Dear colleague,

A rigid linear molecule with a permanent dipole moment $\mu$ and rotational constant $B$ absorbs at the equally spaced photon energies $2B(J+1)$, $J=0,1,2,\dots$ For any one polarisation of your beam, the squared dipole matrix elements of such a line, summed over its sublevels, add up to $\mu^2(J+1)/3$. I derive both statements below and convert them into the absorption that you measure.

\subsection*{Premises and conventions}

First, the molecule consists of point masses $m_i$ fixed on a straight line at signed distances $s_i$ from their centre of mass, so that $\sum_i m_is_i=0$. The distances are the same in every state of rotation.

Second, the molecule has no electronic angular momentum, spins are left out, and no static field acts. Its orientation is the unit vector along its axis,
\begin{equation}
\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),
\end{equation}
with $\theta$ measured from the laboratory $z$ axis. A rotational state is a single-valued function of $\mathbf n$, normalised with $d\Omega=\sin\theta\,d\theta\,d\phi$, and the Hamiltonian acts on functions that are smooth on the whole sphere, poles included. The two ends of the molecule are distinguishable, so no exchange symmetry restricts these functions.

Third, the dipole moment is $\mu\mathbf n$ with constant $\mu$. It couples to light through the energy $-\mu\,\mathbf n\cdot\mathbf E(t)$, where the electric field is taken as uniform over the molecule. I treat this coupling in first order.

The units are SI. The constant $B$ is an energy, and a tilde marks a wavenumber, as in $\tilde B=B/hc$.

\subsection*{The Hamiltonian}

With the centre of mass at $\mathbf R$, mass $i$ sits at $\mathbf R+s_i\mathbf n$. The cross term in the kinetic energy is proportional to $\sum_i m_is_i$ and vanishes, which leaves
\begin{equation}
E_{\rm kin}=\frac12\sum_i m_i\,\dot{\mathbf R}^2+\frac12 I\,\dot{\mathbf n}^2,
\qquad I=\sum_i m_is_i^2 .
\end{equation}
Translation thus separates from rotation, and I work in the rest frame of the centre of mass. For two atoms a distance $r$ apart, $s_1=-m_2r/(m_1+m_2)$ and $s_2=m_1r/(m_1+m_2)$, so that
\begin{equation}\label{eq:inertia}
I=\frac{m_1m_2}{m_1+m_2}\,r^2 .
\end{equation}
The angular momentum is $\mathbf L=I\,\mathbf n\times\dot{\mathbf n}$. Since $\mathbf n$ has unit length, $\dot{\mathbf n}$ is perpendicular to it; hence $\mathbf L^2=I^2\dot{\mathbf n}^2$, and the rotational energy is $\mathbf L^2/2I$. I quantise by taking $\mathbf L$ to be the orbital angular momentum operator, for which $L_z=-i\hbar\,\partial_\phi$ and $\mathbf L^2=-\hbar^2\nabla^2$, with $\nabla^2$ the Laplacian on the unit sphere. In the variable $x=\cos\theta$,
\begin{equation}\label{eq:H}
H=-B\nabla^2=-B\left[\partial_x(1-x^2)\partial_x+\frac{\partial_\phi^2}{1-x^2}\right],
\qquad B=\frac{\hbar^2}{2I},
\end{equation}
and the measure becomes $dx\,d\phi$ with $-1\le x\le1$.

\subsection*{Levels and eigenfunctions}

The Hamiltonian commutes with $L_z$, so I look for eigenfunctions proportional to $e^{iM\phi}$. Single-valuedness makes $M$ an integer. With $q=|M|$, write
\begin{equation}\label{eq:ansatz}
\psi=e^{iM\phi}\,\Theta(x),\qquad \Theta(x)=(1-x^2)^{q/2}\,u(x).
\end{equation}
The factor multiplying $u$ equals $(n_x\pm in_y)^q$, with the sign of $M$. If $u$ is a polynomial, $\psi$ is therefore a polynomial in the components of $\mathbf n$ and is smooth at the poles. Differentiating once gives
\begin{equation}
(1-x^2)\Theta'=(1-x^2)^{q/2}\left[(1-x^2)u'-qxu\right],
\end{equation}
and differentiating again gives
\begin{equation}
\left[(1-x^2)\Theta'\right]'=(1-x^2)^{q/2}\left[(1-x^2)u''-2(q+1)xu'-qu+\frac{q^2x^2}{1-x^2}u\right].
\end{equation}
The azimuthal term of Eq.~\eqref{eq:H} adds $-q^2u/(1-x^2)$ inside the last bracket, and the two singular terms combine to $-q^2u$. The equation $H\psi=E\psi$ becomes $Du=(E/B)u$, where
\begin{equation}\label{eq:D}
Du=-(1-x^2)u''+2(q+1)xu'+q(q+1)u .
\end{equation}
On a power of $x$ this operator gives
\begin{equation}\label{eq:power}
Dx^k=\lambda_kx^k-k(k-1)x^{k-2},\qquad \lambda_k=(k+q)(k+q+1),
\end{equation}
because $k(k-1)+2(q+1)k+q(q+1)=(k+q)(k+q+1)$.

Thus $D$ does not raise the degree of a polynomial, and it preserves parity. For each $k=0,1,2,\dots$ I try $u_k=\sum_l g_lx^l$, with $l=k,k-2,\dots$ and leading coefficient $g_k=1$. The highest power fixes the eigenvalue as $\lambda_k$, and the lower powers require
\begin{equation}\label{eq:coeff}
(\lambda_k-\lambda_l)\,g_l=-(l+2)(l+1)\,g_{l+2}.
\end{equation}
The $\lambda_l$ increase strictly with $l$, so this relation determines every coefficient in turn. There is consequently one such polynomial eigenfunction for each degree $k$. Define $J=k+q$, so that $\lambda_k=J(J+1)$. Since $\lambda_k-\lambda_{k-2}=2(2J-1)$, the first step of Eq.~\eqref{eq:coeff} yields
\begin{equation}\label{eq:gamma}
u_k=x^k-\gamma_kx^{k-2}+\cdots,\qquad \gamma_k=\frac{k(k-1)}{2(2J-1)} .
\end{equation}
The formula also covers $u_0=1$ and $u_1=x$, for which it gives $\gamma_k=0$.

To show that no level has been missed, I use the scalar product that Eq.~\eqref{eq:ansatz} induces on real polynomials,
\begin{equation}
(u,v)=\int_{-1}^{1}(1-x^2)^q\,u\,v\,dx .
\end{equation}
The two derivative terms of Eq.~\eqref{eq:D} can be written as $-(1-x^2)^{-q}[(1-x^2)^{q+1}u']'$. An integration by parts, whose boundary terms vanish at $x=\pm1$, then gives
\begin{equation}
(v,Du)=\int_{-1}^{1}(1-x^2)^{q+1}\,v'u'\,dx+q(q+1)\,(v,u).
\end{equation}
This is symmetric in $u$ and $v$, so the $u_k$, which have distinct eigenvalues, are mutually orthogonal. They span all polynomials, and by the Weierstrass approximation theorem the polynomials are dense among the functions of finite norm on this interval. The functions $e^{iM\phi}$ are complete in $\phi$, so the products \eqref{eq:ansatz} form a complete orthogonal set on the sphere. A further eigenfunction could be chosen orthogonal to all of them and would therefore vanish.

The condition $k\ge0$ reads $|M|\le J$. For each $J$ there is thus one state for each of $M=-J,\dots,J$, and the spectrum is
\begin{equation}\label{eq:levels}
E_J=BJ(J+1),\qquad J=0,1,2,\dots,\qquad \text{degeneracy } 2J+1 .
\end{equation}
With $\eta_k=(u_k,u_k)$, the normalised eigenfunctions are the spherical harmonics
\begin{equation}\label{eq:Y}
Y_{JM}(\theta,\phi)=\frac{\epsilon_M}{\sqrt{2\pi\eta_k}}\,e^{iM\phi}\sin^q\theta\;u_k(\cos\theta),
\qquad k=J-q,
\end{equation}
which I also write as $|J,M\rangle$. I adopt the Condon--Shortley phase: $\epsilon_M=(-1)^M$ for $M>0$ and $\epsilon_M=1$ otherwise. This phase is independent of $J$.

\subsection*{The dipole matrix element}

For light polarised along $z$ the coupling contains $n_z=\cos\theta=x$. This operator does not depend on $\phi$, so the azimuthal integral enforces $M'=M$, and I can work at fixed $q$.

The product $xu_k$ is a polynomial of degree $k+1$ with leading coefficient one. Expand it in the orthogonal polynomials $u_l$. For $l<k-1$ we have $(u_l,xu_k)=(xu_l,u_k)=0$, because $xu_l$ has degree below $k$ and is a combination of polynomials orthogonal to $u_k$. The term $l=k$ vanishes because $xu_k^2$ is odd and the weight is even. Two terms remain:
\begin{equation}\label{eq:three}
xu_k=u_{k+1}+\beta_ku_{k-1},
\end{equation}
with the last term absent for $k=0$.

I determine $\beta_k$ in two ways. The scalar product of Eq.~\eqref{eq:three} with $u_{k-1}$ gives $\beta_k\eta_{k-1}=(xu_{k-1},u_k)$. Since $xu_{k-1}$ equals $u_k$ plus terms of lower degree, the right side is $\eta_k$, and
\begin{equation}\label{eq:ratio}
\beta_k=\frac{\eta_k}{\eta_{k-1}} .
\end{equation}
On the other hand, comparing the coefficients of $x^{k-1}$ in Eq.~\eqref{eq:three} gives $\beta_k=\gamma_{k+1}-\gamma_k$. Raising $k$ by one raises $J$ by one, so Eq.~\eqref{eq:gamma} yields
\begin{equation}\label{eq:beta}
\beta_k=\frac{k(k+1)}{2(2J+1)}-\frac{k(k-1)}{2(2J-1)}
=\frac{k(2J-k)}{(2J-1)(2J+1)}
=\frac{J^2-M^2}{(2J-1)(2J+1)} ,
\end{equation}
where the last step uses $k=J-q$ and $2J-k=J+q$. Together with the beta integral $\eta_0=2^{2q+1}(q!)^2/(2q+1)!$, these relations fix every normalisation constant in Eq.~\eqref{eq:Y} as $\eta_k=\eta_0\beta_1\cdots\beta_k$.

Now divide Eq.~\eqref{eq:three} by $\sqrt{\eta_k}$ and use Eq.~\eqref{eq:ratio}:
\begin{equation}
x\,\frac{u_k}{\sqrt{\eta_k}}=\sqrt{\beta_{k+1}}\,\frac{u_{k+1}}{\sqrt{\eta_{k+1}}}+\sqrt{\beta_k}\,\frac{u_{k-1}}{\sqrt{\eta_{k-1}}} .
\end{equation}
The remaining factors in Eq.~\eqref{eq:Y} are common to all three terms. Restoring them gives
\begin{equation}\label{eq:cos}
\cos\theta\;Y_{JM}=a_{JM}\,Y_{J+1,M}+a_{J-1,M}\,Y_{J-1,M},
\end{equation}
where $a_{JM}=\sqrt{\beta_{k+1}}$ is positive and $a_{J-1,M}$ is zero for $J=|M|$. By orthonormality and Eq.~\eqref{eq:beta} with $J$ replaced by $J+1$,
\begin{equation}\label{eq:element}
\langle J+1,M|\cos\theta|J,M\rangle^2=a_{JM}^2=\frac{(J+1)^2-M^2}{(2J+1)(2J+3)} .
\end{equation}

Equation~\eqref{eq:cos} contains the selection rules for this polarisation, $\Delta J=\pm1$ and $\Delta M=0$. I label each line by its lower level $J$. Its photon energy follows from Eq.~\eqref{eq:levels}:
\begin{equation}\label{eq:lines}
\hbar\omega_J=B\left[(J+1)(J+2)-J(J+1)\right]=2B(J+1),
\qquad \tilde\nu_J=2\tilde B(J+1).
\end{equation}
The first line lies at $2\tilde B$, and neighbouring lines are $2\tilde B$ apart, so the spacing in your spectrum determines $I$.

\subsection*{Summing over sublevels}

The energies do not depend on $M$, so all components of a line coincide, and I define the dimensionless line strength per polarisation as $S_J=\sum_Ma_{JM}^2$. The sum runs over the $2J+1$ sublevels of the lower level; the two upper sublevels with $|M|=J+1$ have no partner in this polarisation. Using $\sum_{M=-J}^{J}M^2=J(J+1)(2J+1)/3$, I find
\begin{equation}\label{eq:S}
S_J=\frac{(2J+1)(J+1)^2-\frac13J(J+1)(2J+1)}{(2J+1)(2J+3)}
=\frac{(J+1)(3J+3-J)}{3(2J+3)}=\frac{J+1}{3}.
\end{equation}
For $J=0$ there is a single component of strength $1/3$. For $J=1$ the components $M=-1,0,1$ have strengths $1/5$, $4/15$ and $1/5$, which add up to $2/3$.

Your beam may have any other polarisation, described by a complex unit vector $\mathbf e$ with $\mathbf e^*\cdot\mathbf e=1$. The transverse operators $n_x\pm in_y=\sin\theta\,e^{\pm i\phi}$ change $M$ by $\pm1$, so different components take part. To sum them, let $\Pi_J=\sum_M|J,M\rangle\langle J,M|$ be the projector on level $J$. Then
\begin{equation}
\sum_{M,M'}\left|\langle J',M'|\mathbf e\cdot\mathbf n|J,M\rangle\right|^2=\sum_{i,j}e_i^*\,G_{ij}\,e_j,
\qquad G_{ij}={\rm Tr}\left(\Pi_Jn_i\Pi_{J'}n_j\right),
\end{equation}
where $i$ and $j$ here label Cartesian components.

The Laplacian on the sphere is invariant under rotations, so every rotation operator commutes with $H$ and with its projectors. The trace is unchanged by a unitary transformation, while $\mathbf n$ transforms as a vector. The tensor $G_{ij}$ is therefore equal to each of its rotated copies. A half turn about a coordinate axis reverses the sign of the off-diagonal elements that carry that axis as an index, so these vanish. A quarter turn exchanges two diagonal elements, so these are equal. Hence $G_{ij}=G_{zz}\delta_{ij}$, and Eqs.~\eqref{eq:cos} and \eqref{eq:S} supply $G_{zz}$:
\begin{equation}\label{eq:any}
\sum_{M,M'}\left|\langle J',M'|\mathbf e\cdot\mathbf n|J,M\rangle\right|^2
=\frac{J+1}{3}\,\delta_{J',J+1}+\frac{J}{3}\,\delta_{J',J-1}.
\end{equation}
The summed strength is thus the same for linear, circular and elliptical light. A vanishing sum of non-negative terms has every term zero, so the rule $\Delta J=\pm1$ holds for every polarisation as well. Summed over three orthogonal polarisations, the strength of line $J$ is $3S_J=J+1$.

\subsection*{Two checks}

Since $\mathbf n\cdot\mathbf n=1$, completeness requires the squared elements out of any one state, summed over final states and three polarisations, to equal one. For a whole level the total must be $2J+1$. Equation~\eqref{eq:any} gives $J+1$ upward and $J$ downward, as required.

The second check tests the dependence on $M$. For a smooth real function $f$ on the sphere, $[H,f]=-B(\nabla^2f+2\nabla f\cdot\nabla)$, and therefore $[f,[H,f]]=2B|\nabla f|^2$. Take $f=\cos\theta$, form the expectation value in $|J,M\rangle$ and insert a complete set of states:
\begin{equation}
\sum_{J'}(E_{J'}-E_J)\,\langle J',M|\cos\theta|J,M\rangle^2=B\,\langle J,M|\sin^2\theta|J,M\rangle .
\end{equation}
By Eq.~\eqref{eq:cos} the left side is $2B(J+1)a_{JM}^2-2BJa_{J-1,M}^2$, and the right side is $B(1-a_{JM}^2-a_{J-1,M}^2)$. Their equality demands $(2J+3)a_{JM}^2-(2J-1)a_{J-1,M}^2=1$. With Eq.~\eqref{eq:element} this combination is $[(J+1)^2-J^2]/(2J+1)$, which is indeed one.

\subsection*{From line strength to absorption}

For this step I add three premises. The gas consists of independent molecules and has refractive index one. It is in thermal equilibrium at temperature $T$, and the light is weak enough to leave the populations at their equilibrium values. The spectrum of the light is smooth across each line, so that Fermi's golden rule applies, with its delta function understood under a frequency integral.

A spectral component $\mathbf E={\rm Re}(\mathcal E\,\mathbf e\,e^{-i\omega t})$ of real amplitude $\mathcal E$ carries the energy flux $\varepsilon_0c\,\mathcal E^2/2$. The part of the coupling that drives absorption is $-\frac12\mu\mathcal E\,\mathbf e\cdot\mathbf n\,e^{-i\omega t}$. With $d=\langle J+1,M'|\mathbf e\cdot\mathbf n|J,M\rangle$, the transition rate is
\begin{equation}
W=\frac{\pi\mu^2\mathcal E^2}{2\hbar^2}\,|d|^2\,\delta(\omega-\omega_J).
\end{equation}
The cross section $\sigma$ is the absorbed power $\hbar\omega W$ divided by the flux. Integrating it over the wavenumber $\tilde\nu=\omega/2\pi c$ gives
\begin{equation}\label{eq:sigma}
\int\sigma\,d\tilde\nu=\frac{1}{2\pi c}\,\frac{\pi\omega_J\mu^2}{\varepsilon_0\hbar c}\,|d|^2
=\frac{2\pi^2\mu^2\tilde\nu_J}{\varepsilon_0hc}\,|d|^2 .
\end{equation}

Stimulated emission between the same two states involves the complex conjugate of $d$ and has the same rate. Net absorption is therefore proportional to the difference of their populations. The probability of one sublevel of level $J$ is
\begin{equation}\label{eq:Z}
p_J=\frac{e^{-bJ(J+1)}}{Z},\qquad Z=\sum_{J=0}^\infty(2J+1)\,e^{-bJ(J+1)},\qquad b=\frac{B}{k_BT}.
\end{equation}
It does not depend on $M$, so the sum over sublevels is that of Eq.~\eqref{eq:any}. The degeneracy is already counted in $S_J$ and must not be inserted again. The net integrated cross section of line $J$, per molecule of the gas, is
\begin{equation}\label{eq:K}
K_J=\frac{2\pi^2\mu^2\tilde\nu_J}{\varepsilon_0hc}\,S_J\,(p_J-p_{J+1})
=K_{\rm tot}\,(J+1)^2\,(p_J-p_{J+1}),
\end{equation}
where, using $\tilde B=h/8\pi^2cI$,
\begin{equation}\label{eq:Ktot}
K_{\rm tot}=\frac{4\pi^2\mu^2\tilde B}{3\varepsilon_0hc}=\frac{\mu^2}{6\varepsilon_0c^2I}.
\end{equation}
For a uniform column of length $\ell$ and number density $\rho$, the Beer--Lambert law gives the transmission at each wavenumber as $\exp(-\rho\ell\sigma_{\rm net})$, where $\sigma_{\rm net}$ is the net cross section per molecule, whose integral over line $J$ is $K_J$. Provided that your instrument resolves the profile of the line, $\rho\ell K_J$ is therefore the area of the line in a plot of minus the natural logarithm of your transmission against wavenumber.

The constant $K_{\rm tot}$ is the sum of all the $K_J$. To see this, shift the index in the term containing $p_{J+1}$, which is allowed because both series converge absolutely:
\begin{equation}
\sum_{J=0}^\infty(J+1)^2(p_J-p_{J+1})=\sum_{J=0}^\infty\left[(J+1)^2-J^2\right]p_J=\sum_{J=0}^\infty(2J+1)\,p_J=1 .
\end{equation}
Temperature thus redistributes the absorption among the lines and leaves its total unchanged. Once the spacing has given you $I$, the total absorption per molecule gives you the magnitude of $\mu$.

To locate the strongest line, put $y=J+1$. The two Boltzmann exponents become $-b(y^2-y)$ and $-b(y^2+y)$, so that
\begin{equation}
\frac{K_J}{K_{\rm tot}}=\frac{2}{Z}\,y^2e^{-by^2}\sinh by .
\end{equation}
Treated as a function of real $y>0$, this has the logarithmic derivative $2/y-2by+b\coth by$, which decreases strictly from $+\infty$ to $-\infty$. There is hence a single maximum, at a point $y_*$. The expansion $\coth t=1/t+\sum_{l\ge1}2t/(t^2+l^2\pi^2)$ shows that $1/t<\coth t<1/t+t/3$ for $t>0$. The logarithmic derivative therefore lies between $3/y-2by$ and $3/y-(2b-b^2/3)y$, and for $b<3/2$ its zero obeys
\begin{equation}\label{eq:peak}
1<\sqrt{\frac{3}{2b}}<y_*<\sqrt{\frac{3}{2b-b^2/3}} .
\end{equation}
The strongest line has $J+1$ equal to one of the two integers that enclose $y_*$.

\subsection*{Numbers for a model of NaCl vapour}

I represent the NaCl molecule by a rigid rotor with the given constant $\tilde B=0.218$~cm$^{-1}$ and an assumed dipole moment of $9$~D, in a vapour at $T=1000$~K. All the following results belong to this model.

The moment of inertia is $I=\hbar^2/2B=77.3$~amu\,\AA$^2$. With atomic masses of $22.99$~amu and $34.97$~amu, Eq.~\eqref{eq:inertia} gives the separation $r=2.36$~\AA. The lines are spaced by $0.436$~cm$^{-1}$, or $13.1$~GHz in frequency. The thermal parameter is $b=3.14 \times 10^{-4}$, and summing the series in Eq.~\eqref{eq:Z} gives $Z=3190$. Equation~\eqref{eq:Ktot} gives $K_{\rm tot}=1.47 \times 10^{-17}$~cm per molecule, the unit being that of an area times a wavenumber.

The bounds \eqref{eq:peak} place $y_*$ between $69.15$ and $69.16$. Comparing the two candidates in Eq.~\eqref{eq:K} selects the line from $J=68$ to $J=69$. The table lists it with four other lines, as computed from Eqs.~\eqref{eq:lines}, \eqref{eq:S} and \eqref{eq:K}.

\begin{center}
\begin{tabular}{rrrr}
\hline
$J$ & $\tilde\nu_J$ (cm$^{-1}$) & $S_J$ & $K_J$ (cm)\\
\hline
$0$ & $0.436$ & $1/3$ & $2.89 \times 10^{-24}$\\
$9$ & $4.36$ & $3.33$ & $2.80 \times 10^{-21}$\\
$39$ & $17.4$ & $13.3$ & $1.12 \times 10^{-19}$\\
$68$ & $30.1$ & $23$ & $2.13 \times 10^{-19}$\\
$149$ & $65.4$ & $50$ & $8.41 \times 10^{-21}$\\
\hline
\end{tabular}
\end{center}

Both $\tilde\nu_J$ and $S_J$ rise in proportion to $J+1$, so the drop of $K_J$ in the last row comes from the population difference. For this model you should look for the strongest line at $902$~GHz, where it carries $1.45$ per cent of the total rotational absorption.

Compared with the vapour at 1000 K, the same model at 500 K absorbs in a narrower and taller band, and at 2000 K in a broader and lower one. The figure shows $K_J$ from Eq.~\eqref{eq:K} against $\tilde\nu_J$ at fixed $\tilde B$ and $\mu$, each curve being the envelope of discrete lines 0.436 cm$^{-1}$ apart. The maximum, at 30.1 cm$^{-1}$ for 1000 K, moves to higher wavenumber nearly as $\sqrt T$, while the lines under every curve add up to the same $K_{\rm tot}$.

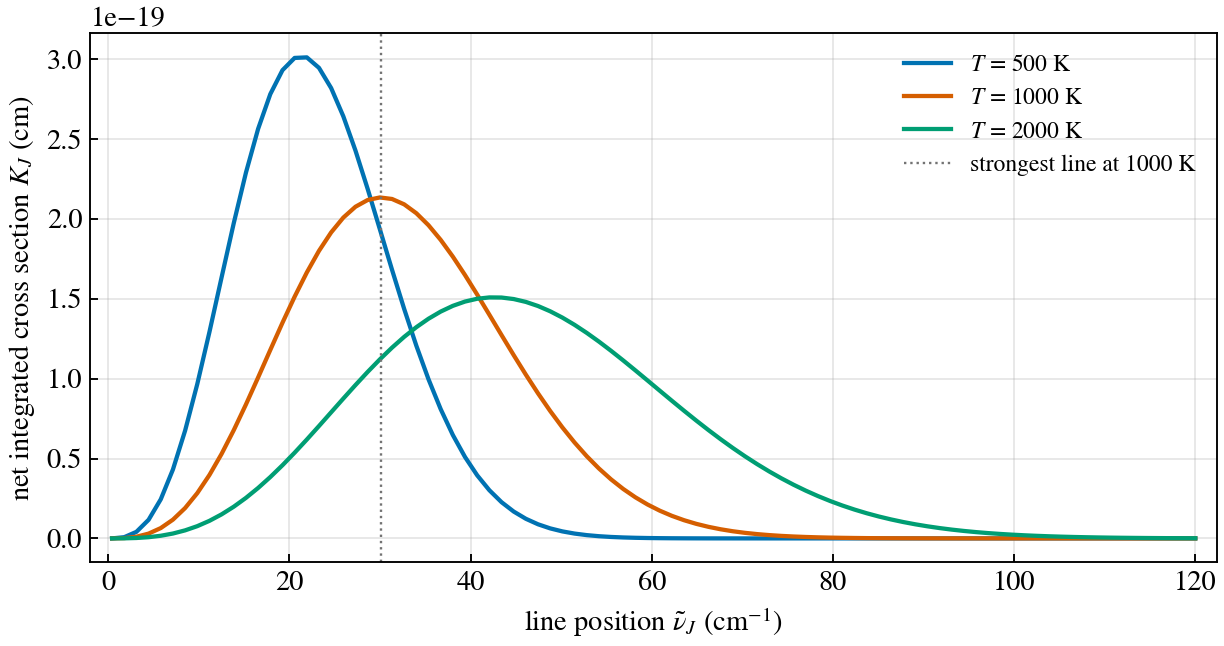

